# Fluorine-supply ceiling on oxide etched per cycle

A cycle has two steps. The first deposits a fluorocarbon film of thickness $d$ on flat SiO$_2$ and removes no oxide. The second bombards the surface with argon ions and removes oxide. These conventions hold throughout:

- $n_\mathrm{F}$ and $n_\mathrm{C}$ are the numbers of fluorine and carbon atoms per volume of film.
- $n_\mathrm{ox}$ is the number of SiO$_2$ formula units per volume of oxide. Each unit holds one silicon atom.
- $h$ is the oxide thickness removed in one cycle.
- An areal density is a number of atoms per area of the flat surface.
- The deposited film is the only source of fluorine: ions, residual gas and chamber walls supply none.

In Problems 1 to 4 the surface carries no fluorine before the film is deposited. Problem 5 drops this premise.

## Problem 1: Count the fluorine

(a) All removed silicon leaves as SiF$_4$. Find the largest possible $h$.

(b) A fraction $y$ of the removed silicon leaves as SiF$_2$ and the rest as SiF$_4$. How does the bound change?

### Solution

**(a)** The film brings the fluorine areal density $d\,n_\mathrm{F}$. Removing the oxide thickness $h$ removes $n_\mathrm{ox}h$ silicon atoms per area, and each takes four fluorine atoms with it. Let $N_\mathrm{rest}$ be the areal density of fluorine that stays on the surface or leaves in other products. Conservation of fluorine gives

$$d\,n_\mathrm{F}=4\,n_\mathrm{ox}h+N_\mathrm{rest},\qquad N_\mathrm{rest}\ge 0 .$$

Dropping the non-negative term leaves

$$h\le h_\mathrm{F}\equiv\frac{d\,n_\mathrm{F}}{4\,n_\mathrm{ox}} .$$

Equality holds when $N_\mathrm{rest}=0$, that is, when every fluorine atom of the film leaves in SiF$_4$. The argument contains no rate, ion energy or temperature. Changing these can move $h$ below the ceiling but cannot lift it above.

**(b)** The mean number of fluorine atoms per removed silicon atom is

$$4(1-y)+2y=4-2y .$$

It takes the place of the 4 in the balance, so

$$h\le\frac{d\,n_\mathrm{F}}{(4-2y)\,n_\mathrm{ox}}=\frac{h_\mathrm{F}}{1-y/2} .$$

For $y>0$ this bound lies above $h_\mathrm{F}$. The factor 4 in the ceiling therefore rests on the premise that silicon leaves as SiF$_4$.

## Problem 2: From composition to ceiling

The film consists of carbon and fluorine with the atomic ratio $r=n_\mathrm{F}/n_\mathrm{C}$ and has the mass density $\rho_\mathrm{f}$. The oxide has the mass density $\rho_\mathrm{ox}$. Atomic masses are written $m_\mathrm{C}$, $m_\mathrm{F}$, $m_\mathrm{O}$ and $m_\mathrm{Si}$.

(a) Express $h_\mathrm{F}/d$ by these quantities.

(b) How does it depend on $r$ at fixed mass densities?

### Solution

**(a)** For each carbon atom the film holds $r$ fluorine atoms, so the mass per carbon atom is $m_\mathrm{C}+r\,m_\mathrm{F}$. Hence

$$n_\mathrm{C}=\frac{\rho_\mathrm{f}}{m_\mathrm{C}+r\,m_\mathrm{F}},\qquad n_\mathrm{F}=\frac{r\,\rho_\mathrm{f}}{m_\mathrm{C}+r\,m_\mathrm{F}} .$$

With the mass $M_\mathrm{ox}=m_\mathrm{Si}+2m_\mathrm{O}$ of one formula unit, the oxide has $n_\mathrm{ox}=\rho_\mathrm{ox}/M_\mathrm{ox}$. Inserting both densities in the ceiling gives

$$\frac{h_\mathrm{F}}{d}=\frac{\rho_\mathrm{f}M_\mathrm{ox}}{4\rho_\mathrm{ox}}\;\frac{r}{m_\mathrm{C}+r\,m_\mathrm{F}} .$$

**(b)** The derivative at fixed mass densities is

$$\frac{\partial}{\partial r}\frac{h_\mathrm{F}}{d}=\frac{\rho_\mathrm{f}M_\mathrm{ox}}{4\rho_\mathrm{ox}}\;\frac{m_\mathrm{C}}{(m_\mathrm{C}+r\,m_\mathrm{F})^2}>0 .$$

The ceiling rises with $r$, but less than in proportion, because added fluorine also adds mass to each unit of film. The logarithmic sensitivity is

$$s=\frac{\partial\ln h_\mathrm{F}}{\partial\ln r}=\frac{m_\mathrm{C}}{m_\mathrm{C}+r\,m_\mathrm{F}}<1 .$$

A small relative error in $r$ thus enters the ceiling multiplied by $s$. In the formal limit $r\to\infty$ the ratio $h_\mathrm{F}/d$ approaches

$$b=\frac{\rho_\mathrm{f}M_\mathrm{ox}}{4\rho_\mathrm{ox}m_\mathrm{F}} .$$

Since the ratio rises with $r$, it lies below $b$ for every finite $r$.

## Problem 3: Does carbon run out first?

Add a premise about oxygen: all oxygen of the removed oxide leaves as CO, and the carbon in this CO comes from the film.

(a) For which $r$ is fluorine the tighter limit?

(b) How much carbon is left when the fluorine ceiling is reached?

### Solution

**(a)** Write the balance for one formula unit of oxide as

$$\mathrm{SiO_2}+a\,\mathrm{CF}_r\;\to\;\mathrm{SiF_4}+b'\,\mathrm{CO}+c'\,\mathrm{C},$$

where the last term stands for carbon left without fluorine. The three elements fluorine, oxygen and carbon require

$$a\,r=4,\qquad b'=2,\qquad a=b'+c' .$$

The solution is

$$a=\frac4r,\qquad b'=2,\qquad c'=\frac4r-2 .$$

The number $c'$ is non-negative for $r\le 2$. In this range the film brings enough carbon to use all its fluorine. For $r>2$ carbon runs out first. Two carbon atoms per formula unit then give the bound

$$h\le\frac{d\,n_\mathrm{C}}{2\,n_\mathrm{ox}}=\frac{2}{r}\,h_\mathrm{F} .$$

Both cases are contained in

$$h\le h_\mathrm{F}\,\min\!\left(1,\frac2r\right).$$

On this page a film is called *fluorine-poor* if $r<2$. The molecule C$_4$F$_6$ has the ratio $6/4=3/2$. A film that keeps this ratio, or falls below it, is fluorine-poor, and its ceiling is $h_\mathrm{F}$.

**(b)** At the ceiling the fraction of the film's carbon that is left over is

$$\frac{c'}{a}=1-\frac r2 .$$

For any $h\le h_\mathrm{F}$, the areal density of carbon not carried away as CO obeys

$$d\,n_\mathrm{C}-2\,n_\mathrm{ox}h\;\ge\;d\,n_\mathrm{C}\left(1-\frac r2\right).$$

A fluorine-poor film therefore leaves carbon behind in every cycle. If carbon is not to pile up, it needs a second way out, such as sputtering by the argon ions.

## Problem 4: How close does one removal step come?

Let $N(t)$ be the fluorine areal density on the surface at time $t$ of the removal step, with $N(0)=d\,n_\mathrm{F}$. Two first-order channels consume it with constant rates. Channel e, with rate constant $k_\mathrm{e}$, puts fluorine into SiF$_4$. Channel l, with rate constant $k_\mathrm{l}$, carries it away in other products. Find $h(t)$.

### Solution

With $K=k_\mathrm{e}+k_\mathrm{l}$ the inventory obeys

$$\frac{dN}{dt}=-K N\quad\Rightarrow\quad N(t)=d\,n_\mathrm{F}\,e^{-Kt} .$$

Channel e uses fluorine at the rate $k_\mathrm{e}N$ and removes one formula unit of oxide per four atoms:

$$h(t)=\frac{k_\mathrm{e}}{4n_\mathrm{ox}}\int_0^t N(t')\,dt'=\eta\,h_\mathrm{F}\left(1-e^{-Kt}\right),\qquad \eta=\frac{k_\mathrm{e}}{k_\mathrm{e}+k_\mathrm{l}} .$$

Two factors keep $h$ below the ceiling:

- The **yield** $\eta$ is the share of the consumed fluorine that ends up in SiF$_4$. A longer step does not change it.
- The **completion** $1-p$, with $p=e^{-Kt}$, is the share of the fluorine consumed so far. A longer step raises it.

The removal rate $dh/dt=\eta h_\mathrm{F}K e^{-Kt}$ tends to zero as the fluorine is used up. The step is self-limiting in this model, and its limit is $\eta h_\mathrm{F}$.

## Problem 5: Fluorine carried over between cycles

Now fluorine left from one cycle stays for the next. Every cycle deposits the same film, so $d$ is the thickness *added* per cycle, and $h_\mathrm{F}$ is computed with this $d$. The first cycle starts on a surface without fluorine.

(a) Does the ceiling still hold for a periodic sequence, in which the surface has the same fluorine content at the start of each cycle?

(b) Use the rates of Problem 4, with the same $\eta$ and $p$ in every cycle, and find the thickness $h_k$ removed in cycle $k$.

### Solution

**(a)** Let $N_\mathrm{start}$ and $N_\mathrm{end}$ be the fluorine areal densities before deposition and after removal, and let $N_\mathrm{loss}\ge0$ be what leaves in products other than SiF$_4$. Then

$$N_\mathrm{start}+d\,n_\mathrm{F}=4\,n_\mathrm{ox}h+N_\mathrm{loss}+N_\mathrm{end} .$$

In a periodic sequence $N_\mathrm{start}=N_\mathrm{end}$. These terms cancel, and $h\le h_\mathrm{F}$ follows as before, without any rate law. Outside the periodic state a single cycle can draw on stored fluorine. Its bound is then $h_\mathrm{F}+N_\mathrm{start}/(4n_\mathrm{ox})$.

**(b)** Let $N_k$ be the fluorine areal density at the start of removal step $k$. A fraction $p$ survives each removal step, so

$$N_k=d\,n_\mathrm{F}+p\,N_{k-1},\qquad N_1=d\,n_\mathrm{F} .$$

This is a geometric sum:

$$N_k=d\,n_\mathrm{F}\,\frac{1-p^k}{1-p} .$$

By Problem 4, the share $\eta(1-p)$ of $N_k$ goes into SiF$_4$ during the step. Dividing by $4n_\mathrm{ox}$ gives

$$h_k=\eta\,h_\mathrm{F}\left(1-p^k\right).$$

The sequence rises towards $\eta h_\mathrm{F}$ and stays below the ceiling. Its limit does not contain $p$. In this model a shorter removal step lowers the early cycles but not the periodic value, because the unused fluorine reacts later. The total after $k$ cycles is

$$\sum_{j=1}^{k}h_j=\eta\,h_\mathrm{F}\left[k-\frac{p\,(1-p^k)}{1-p}\right].$$

The second term in the bracket is the thickness deficit of the start-up, in units of $\eta h_\mathrm{F}$.

## Problem 6: A fluorine-poor C$_4$F$_6$ film on thermal SiO$_2$

Each cycle adds 0.5 nm of film made from C$_4$F$_6$. The model film has an assumed ratio $r=$ 1.0 and an assumed mass density of 2.0 g/cm³. The model oxide, standing for thermal SiO$_2$, has an assumed mass density of 2.2 g/cm³. All silicon leaves as SiF$_4$, and all oxygen leaves as CO with carbon from the film.

(a) Find the ceiling in the periodic state, and see how it changes with $r$.

(b) Find $h_1$ and the periodic value for an assumed yield $\eta=$ 0.8 and an assumed surviving fraction $p=$ 0.2.

(c) How thick must the added film be for a periodic removal of 0.4 nm per cycle?

(d) A thickness measurement in the periodic state reports 0.3 nm of oxide removed per cycle. What follows?

### Solution

**(a)** The densities from Problem 2 are

- $n_\mathrm{F}=$ 3.88 × 10²² cm$^{-3}$
- $n_\mathrm{ox}=$ 2.21 × 10²² cm$^{-3}$

The ceiling is

$$h_\mathrm{F}=\frac{d\,n_\mathrm{F}}{4\,n_\mathrm{ox}},$$

which gives **0.220 nm per cycle**.

The next table repeats the calculation for two further assumed ratios at the same mass densities. The largest ratio is that of the C$_4$F$_6$ molecule.

| $r$ | $n_\mathrm{F}$ (cm$^{-3}$) | $h_\mathrm{F}$ (nm) | carbon left at the ceiling (%) |
|---|---|---|---|
| 0.5 | 2.80 × 10²² | 0.159 | 75 |
| 1.0 | 3.88 × 10²² | 0.220 | 50 |
| 1.5 | 4.46 × 10²² | 0.253 | 25 |

At $r=$ 1.0 the sensitivity is $s=$ 0.387, so a small relative error in $r$ enters the ceiling multiplied by this number. The bound of Problem 2 is $b=$ 0.719. It is below 1, so with these mass densities the oxide removed per cycle is thinner than the film added, whatever the ratio $r$.

The carbon that must leave by a route other than CO is at least 9.71 × 10¹⁴ cm$^{-2}$ per cycle if none is to pile up.

**(b)** The first cycle removes $h_1=\eta h_\mathrm{F}(1-p)$, which is 0.141 nm. The periodic value $\eta h_\mathrm{F}$ is 0.176 nm. In cycle 3 the relative shortfall from the periodic value is $p^3$, or 0.800 %.

**(c)** Solving the ceiling for the film thickness gives the least thickness that can supply the fluorine:

$$d_\mathrm{min}=\frac{4\,n_\mathrm{ox}h}{n_\mathrm{F}} .$$

For the target this is 0.908 nm. With the yield of part (b) the film must be thicker by the factor $1/\eta$, which makes 1.14 nm.

**(d)** The reported value exceeds the ceiling for the assumed film. It also exceeds the ceiling in the last row of the table, so raising $r$ to the ratio of the molecule does not explain it. At least one premise or input is wrong. Two readings can be put in numbers, each with the thickness, ratio and mass densities of the model kept:

- **A second fluorine source.** If all silicon leaves as SiF$_4$, the source must supply at least
  $$\Delta N_\mathrm{F}=4\,n_\mathrm{ox}\,(h-h_\mathrm{F})$$
  per cycle, which is 7.04 × 10¹⁴ cm$^{-2}$.
- **Less fluorine per silicon atom.** If the film is the only source and silicon leaves as SiF$_4$ and SiF$_2$, Problem 1(b) requires
  $$y\ge 2\left(1-\frac{h_\mathrm{F}}{h}\right),$$
  so the SiF$_2$ fraction is at least 0.532.

A thicker or denser film than the model's, or a less dense oxide, would also raise the ceiling, since $h_\mathrm{F}$ is proportional to $d\,\rho_\mathrm{f}/\rho_\mathrm{ox}$ at fixed $r$.

The ceiling peaks at $r=2$, where the limiting element changes from fluorine to carbon. The plot shows $h_\mathrm{F}\min(1,2/r)$ against $r$ for an added film of 0.5 nm, with the mass densities held at 2.0 g/cm³ for the film and 2.2 g/cm³ for the oxide. Even the peak lies below the reported 0.3 nm, so a different ratio alone does not explain the reading.

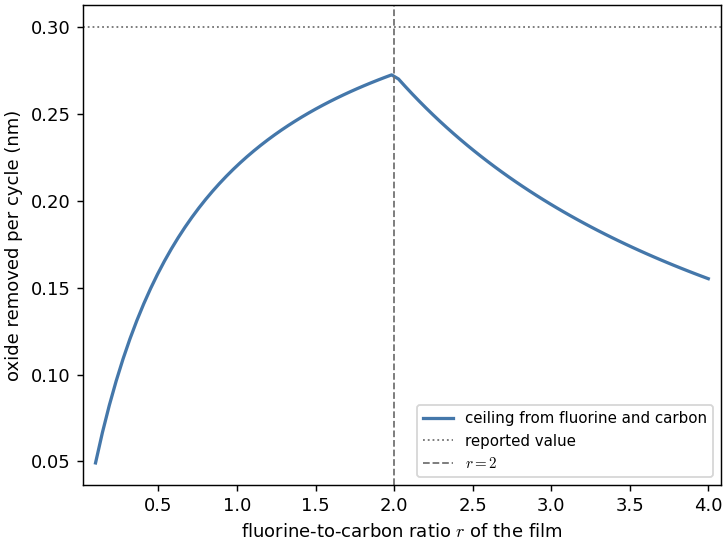

